\section*{How does the bow limit for direct bonding move when one condition changes?}

\textbf{Question.} I want to bond two (001) silicon wafers after an HF dip, so both surfaces are hydrophobic. Each wafer has a radius of 50\,mm and a thickness of 525\,$\mu$m. One is flat. The other has a spherical bow of 90\,$\mu$m, with its convex face towards the flat wafer, and a shallow etch leaves a fraction 0.5 of its face for contact. I take the work of adhesion as 0.02\,J/m$^2$. How large may the bow be if the pair is to bond over the whole face, and what happens to that limit if I change one of the following and keep the rest?
\begin{enumerate}
\item The contact fraction drops to 0.25.
\item Both wafers are thinned to 420\,$\mu$m.
\item The flat wafer alone is thinned to 420\,$\mu$m.
\item Both wafers have a radius of 75\,mm.
\item The flat wafer is replaced by one with a bow of 60\,$\mu$m, in the same or in the opposite sense.
\end{enumerate}

\textbf{Answer.} Your limit is 120\,$\mu$m, so your present pair passes the energy balance. Changes 2, 3 and 4 raise the limit and change 1 lowers it. Change 5 can do either, depending on the sense of the second bow. Here is the balance behind this.

\subsection*{The energy balance}

Let $W$ be the energy released per unit area of true contact when two surfaces become one interface. With a uniform pattern of contact fraction $f$, full bonding releases $fW$ per unit wafer area. The etch is taken as so shallow that it leaves the bending stiffness unchanged, and the etched areas stay open.

The bow $\delta$ is the height of the centre relative to the plane of the edge. For a shallow spherical cap of curvature $\kappa$ and radius $R$ it is $\delta=\kappa R^2/2$. Both wafers are described in one common frame, so bows in the same sense have the same sign.

I treat each wafer as an isotropic plate with the [100] constants of silicon,
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},\qquad
\nu=\frac{C_{12}}{C_{11}+C_{12}} .
\end{equation}
This choice gives $E/(1-\nu)=C_{11}+C_{12}-2C_{12}^2/C_{11}$, which is the modulus of the cubic crystal for equal biaxial strain in the (001) plane, the strain of spherical bending. With $C_{11}=165.64$\,GPa and $C_{12}=63.94$\,GPa (compiled values, Oses 2018), $E/(1-\nu)$ is 180\,GPa and $\nu$ is 0.279.

Now bend wafer $i$, of thickness $h_i$, from its stress-free curvature $\kappa_i$ to a common curvature $\kappa$. At height $z$ from its midplane the biaxial strain is $z(\kappa-\kappa_i)$ in magnitude, and the energy density is $E/(1-\nu)$ times the square of that strain. Integration over the thickness gives, per unit area,
\begin{equation}
u_i=\frac{E h_i^3}{12(1-\nu)}\,(\kappa-\kappa_i)^2 .
\end{equation}
The wafers are assumed to slide freely until they touch, so neither carries a net in-plane force. Completing the square in $u_1+u_2$ gives the common curvature of least energy and the energy itself:
\begin{equation}
\kappa=\frac{h_1^3\kappa_1+h_2^3\kappa_2}{h_1^3+h_2^3},\qquad
u=\frac{E}{12(1-\nu)}\,\frac{h_1^3h_2^3}{h_1^3+h_2^3}\,(\kappa_1-\kappa_2)^2 .
\end{equation}
The same square can be completed for the full curvature tensor, because the bending energy is a positive quadratic form in it. No non-spherical common shape therefore has a lower bending energy.

The wafers start stress-free and at rest. I leave out gravity and supply no external work, so full bonding requires $u\le fW$. In terms of the bows,
\begin{equation}
|\delta_1-\delta_2|\le R^2\sqrt{\frac{3(1-\nu)fW}{E}\left(\frac{1}{h_1^3}+\frac{1}{h_2^3}\right)} .
\end{equation}
For equal thickness $h$ and one flat wafer this becomes
\begin{equation}
\delta_{\max}=R^2\sqrt{\frac{6(1-\nu)fW}{E h^3}} .
\end{equation}
This is a necessary condition: a pair above the limit cannot close without external work. Whether a pair below it closes by itself is a separate question, treated at the end.

\subsection*{Predictions before any numbers}

\textbf{1. Smaller contact fraction: the limit falls.} Less adhesion energy is available, while the bending cost is unchanged. That cost grows as the square of the bow, so halving $f$ divides the limit by $\sqrt2$. Since $f$ and $W$ enter as a product, halving the work of adhesion would do the same.

\textbf{2. Both wafers thinner: the limit rises.} The cost at a given bow scales as $h^3$. Multiplying both thicknesses by $t$ multiplies the limit by $t^{-3/2}$.

\textbf{3. One wafer thinner: the limit rises, but less.} The two wafers share the curvature mismatch like springs in series, with compliances proportional to $1/h_i^3$. Thinning one wafer changes one of two equal compliances. The square of the limit therefore gains half of what it gains in change 2. The formula is symmetric in the two thicknesses, so it does not matter which wafer is thinned, provided the stress-free bow stays as it was.

\textbf{4. Larger radius: the limit on the bow rises as $R^2$.} The limit on the curvature does not move, because adhesion energy and bending energy both scale with the area. A larger wafer with the same bow gains margin. A larger wafer with the same curvature gains none.

\textbf{5. A second bowed wafer: the limit shifts by the second bow.} The cost depends on the difference of the bows. A second bow in the same sense raises the limit on the first by its full amount, and one in the opposite sense lowers it by that amount.

\subsection*{The calculation}

The starting case gives $\delta_{\max}=120$\,$\mu$m. The changes give:

\begin{center}
\begin{tabular}{lrr}
Condition changed & Limit ($\mu$m) & Change (\%)\\
\hline
1. Contact fraction 0.25 & 84.8 & −29.3\\
2. Both wafers 420\,$\mu$m thick & 168 & 39.8\\
3. Flat wafer 420\,$\mu$m thick & 146 & 21.5\\
4. Radius 75\,mm & 270 & 125\\
5a. Second bow, same sense & 180 & 50.0\\
5b. Second bow, opposite sense & 59.9 & −50.0\\
\end{tabular}
\end{center}

For your wafer with its bow of 90\,$\mu$m, changes 1 and 5b are the harmful ones: each brings the limit below the bow you have, and full bonding is then ruled out without external work. In case 5b the two bows add up to a mismatch of 150\,$\mu$m.

Change 4 needs a second look. If the larger wafer keeps the curvature of your present one, its bow is 202\,$\mu$m. That is 75.1\,\% of the new limit, the same share that your present bow takes of the present limit.

The limit on the bow is plotted here against the thickness after thinning, for both wafers thinned together and for the flat wafer thinned alone while the other stays at 525\,$\mu$m. The radius is held at 50\,mm, the contact fraction at 0.5 and the work of adhesion at 0.02\,J/m$^2$. Both curves leave the starting limit at 525\,$\mu$m and rise towards smaller thickness, and the gap between them widens as the thinning goes on.

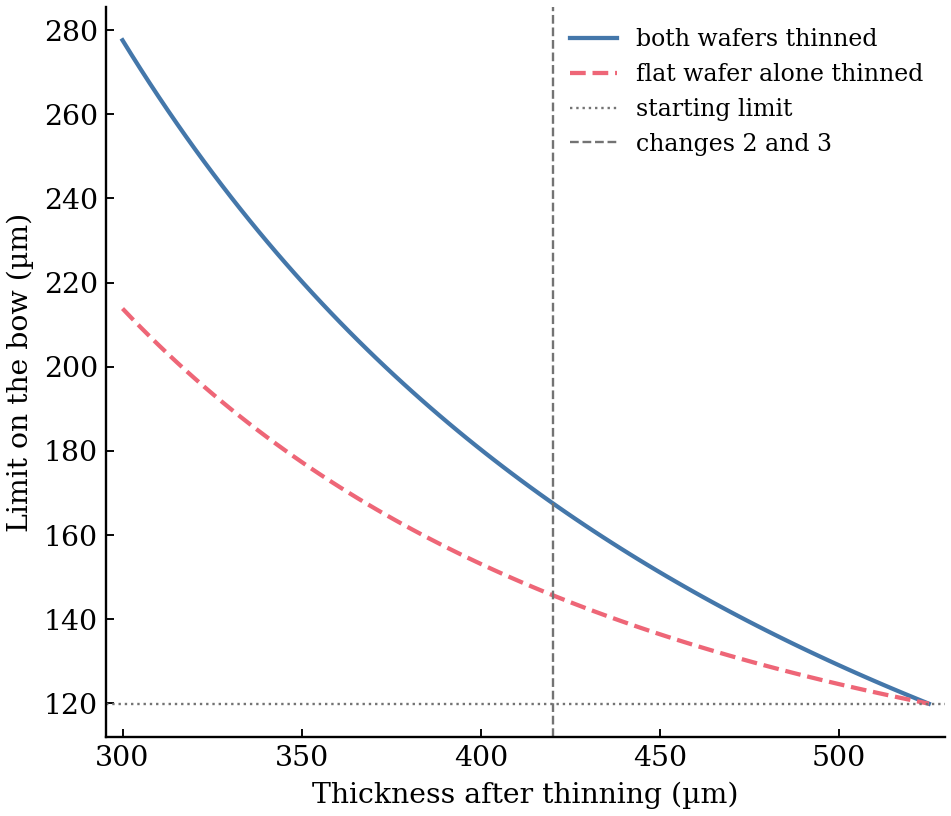

\subsection*{Does stretching spoil these numbers?}

Changing the curvature of a spherical cap also changes its Gaussian curvature, here by $\Delta K=\kappa^2-\kappa_i^2$, and this stretches the midplane. For a free edge, the F\"oppl--von K\'arm\'an compatibility condition and in-plane equilibrium give
\begin{equation}
\sigma_r=\frac{E\,\Delta K}{16}(R^2-r^2),\qquad
\sigma_\theta=\frac{E\,\Delta K}{16}(R^2-3r^2).
\end{equation}
The mean stretching energy per unit area is then $E h_i(\Delta K)^2R^4/384$. Divided by the bending energy $u_i$, and with $\delta=\kappa R^2/2$ as the common bow, it becomes
\begin{equation}
\eta_i=\frac{(1-\nu)(\delta+\delta_i)^2}{8h_i^2}.
\end{equation}
At the limits in the table, every $\eta_i$ is below 6\,\%. The spherical shape is one admissible shape, so the true minimum energy lies between $u$ and $u$ increased by this percentage. Stretching therefore lowers the admissible difference of bows by less than 2.9\,\%.

\subsection*{Will the bond spread from the centre by itself?}

The balance compares the first and last states. For a bond that spreads slowly from the centre, each increment must also pay for itself. Take identical wafers, one flat and one with stress-free curvature $\kappa_1$, bonded out to radius $a$. Neglect stretching again.

Split the two deflections into their mean and their difference. The mean can relax without cost. The difference behaves as a single plate whose energy is halved, held flat for $r<a$ and free at $r=R$. For $r>a$, its slope departs from the stress-free slope $\kappa_1r$ by
\begin{equation}
\phi=A r+\frac{C}{r},\qquad \phi(a)=-\kappa_1a,\qquad
\left[\phi'+\nu\frac{\phi}{r}\right]_{r=R}=0 .
\end{equation}
The first condition makes the gap close smoothly at the bond front, and the second removes the bending moment at the edge. Solving for $A$ and $C$ and adding the energies inside and outside the front gives, with $s=a^2/R^2$,
\begin{equation}
U(s)=\pi R^2u\,\frac{2s}{1+\nu+(1-\nu)s},
\end{equation}
where $u$ is the cost per unit area of the fully bonded pair. At $s=1$ this returns $\pi R^2u$, as it must.

The cost of new bonded area is $U'(s)/(\pi R^2)$. It falls steadily as the front advances and is largest at the start, where it equals $2u/(1+\nu)$. Setting this equal to $fW$ gives the bow below which the front runs from the centre to the edge:
\begin{equation}
\delta_{\mathrm{start}}=\delta_{\max}\sqrt{\frac{1+\nu}{2}} .
\end{equation}
For your starting case this is 95.9\,$\mu$m. Your bow of 90\,$\mu$m lies below it, so in this model the bond also spreads unaided once the centres touch. Between $\delta_{\mathrm{start}}$ and $\delta_{\max}$ the bonded state has the lower energy, but the front needs external work to get going.

The factor between the two limits contains $\nu$ alone. The percentages for changes 1, 2 and 4 therefore apply to $\delta_{\mathrm{start}}$ as well.